Inferring the contact angle of molten tin under an inactive flux

Under a flux that leaves the solid unchanged, the contact angle of solder follows from the contact angles of solder and flux in gas and the tensions of the solder/gas, flux/gas and solder/flux interfaces. Here the solder/flux tension is inferred from one oxidised copper coupon, and the angle under flux is then inferred for a second coupon. The errors of both results follow from the errors of the readings.

1. Conventions and premises

L is molten tin, F is liquid rosin, V is the gas and S is the oxidised copper surface. γ with two letters is the tension of the interface between those phases. Three angles are used:

α: tin on the solid in gas, measured through the tin
β: flux on the solid in gas, measured through the flux
θ: tin on the solid under flux, measured through the tin

The premises are:

– The solid is flat, rigid and uniform over each coupon, and the angles are equilibrium angles.
– The rosin removes no oxide, so each coupon offers the same solid surface in all three arrangements.
– The gas-side tension γ_SV is the same in both gas measurements.
– Both coupons are tested with the same liquids at the same temperature, so they share γ_LV, γ_FV and γ_LF. Their solid tensions may differ.

2. The data

The following readings were made for this exercise and rounded as laboratory data are. All refer to 523 K.

Tin in gas: γ_LV = 0.540 N/m, standard uncertainty 0.010 N/m
Flux in gas: γ_FV = 0.032 N/m, standard uncertainty 0.002 N/m

Coupon A: α = 130°, β = 25°, θ = 139°
Coupon B: α = 110°, β = 15°, θ withheld until section 6

Each angle has a standard uncertainty of 2°, rounding included. The errors are taken as independent, except where a common bias is treated in section 5.

Wanted: the tension γ_LF, the angle θ on coupon B, and the change in angle that the flux causes there.

3. From three Young equations to one relation

Young's equation, written once for each arrangement, gives

γ_SV = γ_SL + γ_LV cos α
γ_SV = γ_SF + γ_FV cos β
γ_SF = γ_SL + γ_LF cos θ

The first two lines give γ_SL = γ_SV − γ_LV cos α and γ_SF = γ_SV − γ_FV cos β. Their difference is

γ_SF − γ_SL = γ_LV cos α − γ_FV cos β

By the third line the left side equals γ_LF cos θ. Hence

γ_LF cos θ = X, with X = γ_LV cos α − γ_FV cos β     (1)

The unknown γ_SV has cancelled. Adding one constant to γ_SV, γ_SL and γ_SF leaves all three Young equations unchanged, so the angles determine differences between solid tensions and not their separate values.

A finite contact angle with 0 < θ < π requires |X| < γ_LF. If X < −γ_LF, then γ_SL > γ_SF + γ_LF, and a flux layer between tin and solid has a lower energy than direct contact.

4. First inference: the tin/flux tension

Coupon A has a reading for every angle, so equation (1) gives

γ_LF = X_A / cos θ_A     (2)

The numerator is X_A = −0.376 N/m, and the result is γ_LF = 0.498 N/m.

To find its error, differentiate equation (2):

dγ_LF = [cos α_A dγ_LV − cos β_A dγ_FV − γ_LV sin α_A dα_A + γ_FV sin β_A dβ_A] / cos θ_A + γ_LF tan θ_A dθ_A     (3)

Angle errors enter in radians. The magnitudes of the five contributions are:

γ_LV: 0.0085 N/m
γ_FV: 0.0024 N/m
α_A: 0.019 N/m
β_A: 6.3 × 10⁻⁴ N/m
θ_A: 0.015 N/m

Independent errors add in squares, which gives a standard uncertainty of 0.026 N/m. The largest contribution comes from the angle of tin in gas. The flux angle contributes least, because its error is multiplied by the small product γ_FV sin β_A.

5. Second inference: the angle on coupon B

Equation (1) applied to coupon B gives cos θ_B = X_B / γ_LF. It is tempting to insert the tension from section 4 and treat its error as independent of the other inputs. That would be wrong, because γ_LV and γ_FV entered the tension and enter X_B again. Substituting equation (2) makes the shared inputs visible:

cos θ_B = cos θ_A × Y_B / Y_A     (4)

with Y = cos α − r cos β and r = γ_FV / γ_LV.

The two gas-side tensions now appear through their ratio alone. A calibration error that multiplies both by the same factor changes γ_LF by that factor and leaves θ_B unchanged.

The data give r = 0.0593 and cos θ_B = −0.433, hence θ_B = 115.6°.

For the error, take the logarithmic differential of equation (4):

−tan θ_B dθ_B = dY_B / Y_B − dY_A / Y_A − tan θ_A dθ_A

where dY = −sin α dα + r sin β dβ − cos β dr. Solving for dθ_B gives these sensitivities:

∂θ_B/∂α_B = cot θ_B sin α_B / Y_B = 1.13
∂θ_B/∂α_A = −cot θ_B sin α_A / Y_A = −0.528
∂θ_B/∂θ_A = cot θ_B tan θ_A = 0.417
∂θ_B/∂β_B = −r cot θ_B sin β_B / Y_B = −0.018
∂θ_B/∂β_A = r cot θ_B sin β_A / Y_A = 0.017
∂θ_B/∂r = cot θ_B (cos β_B / Y_B − cos β_A / Y_A) = 0.537

The ratio has the standard uncertainty

u(r) = r √[(u(γ_LV)/γ_LV)² + (u(γ_FV)/γ_FV)²] = 0.0039

and contributes 0.12° to the error of θ_B. With the five angle terms added in squares, the result is

θ_B = 115.6° with a standard uncertainty of 2.6°.

The linear treatment can be checked on the largest term. Raising α_B by its full uncertainty and solving equation (4) again moves θ_B by 2.27°. The linear sensitivity predicts 2.26°.

How much does the flux change the angle?

The change is δ = θ_B − α_B = 5.6°. Its error must not be found by combining the errors of θ_B and α_B as if they were independent, since θ_B was calculated from α_B. The correct sensitivity of δ to α_B is ∂θ_B/∂α_B − 1 = 0.13. All other sensitivities are those of θ_B. The standard uncertainty of δ is therefore 1.4°, smaller than that of θ_B itself. The calculated rise exceeds three times its standard uncertainty.

A common bias behaves differently from independent errors. Suppose a misplaced baseline adds 2° to α_A, θ_A and α_B together. The sum of their sensitivities is 1.02, so θ_B shifts by 2.04°, while δ shifts by 0.04°. The bias passes into the absolute angle and largely cancels from the change.

6. Test against the withheld reading

The reading under flux on coupon B, also made for the exercise, is θ_B = 117° with a standard uncertainty of 2°. It was not used in section 5, so its error is independent of the calculated angle. The difference, reading minus calculation, is 1.4°, and its standard uncertainty is 3.3°. The readings are consistent with the model at this resolution.

The same reading gives a second estimate of the tension, X_B / cos θ_B = 0.475 N/m. Equation (3) with the values of coupon B gives it a standard uncertainty of 0.052 N/m, larger than that from coupon A. The reason lies in the division by cos θ and in the term γ_LF tan θ dθ. Both amplify errors as θ approaches a right angle, and at a right angle equation (1) reads 0 = 0 for any tension. Of these two coupons, the one that tin wets less is therefore the better one for finding γ_LF.

7. When does the flux oppose wetting?

Two quantities need to be kept apart. The first is the adhesion tension, γ_LV cos α in gas and γ_LF cos θ under flux. By equation (1) the flux lowers it by γ_FV cos β. An inactive flux that wets the solid with β below a right angle thus reduces the adhesion tension of the solder.

The second is the contact angle. Subtracting cos α from equation (1) divided by γ_LF gives

cos θ − cos α = [(γ_LV − γ_LF) cos α − γ_FV cos β] / γ_LF     (5)

The angle rises when the bracket is negative. If α is obtuse, β is acute and γ_LF ≤ γ_LV, neither term in the bracket is positive and the second is negative, so the flux raises the angle. Both coupons meet these conditions with the inferred central value of γ_LF.

If α is acute and γ_LF < γ_LV, the first term is positive. It can outweigh the second, and the angle then falls although the adhesion tension has also fallen. A lower angle under flux is therefore not by itself evidence that oxide has been removed. 

The change θ − α crosses zero at α = 42°, so the flux lowers the contact angle to the left of this point and raises it to the right. The curve shows the change calculated from equation (1) as α varies, with γ_LV, γ_FV, the inferred γ_LF and the flux angle β = 15° of coupon B held fixed.

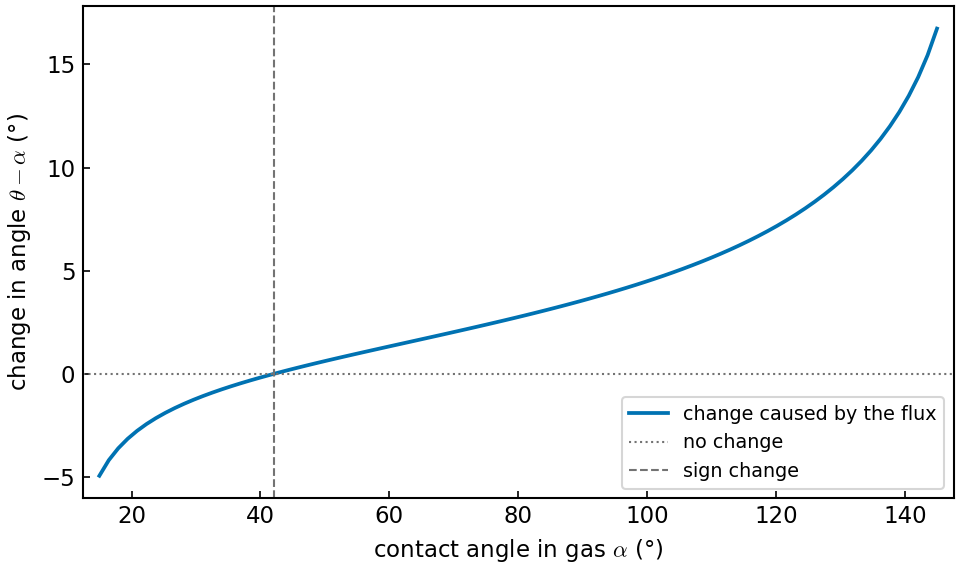

Equation (1) also sets the limit of direct contact. With the inferred γ_LF and the flux angle of coupon B, X reaches −γ_LF at α = 150°. For a solid on which tin has a larger angle in gas than this, the model predicts that flux separates the tin from the solid.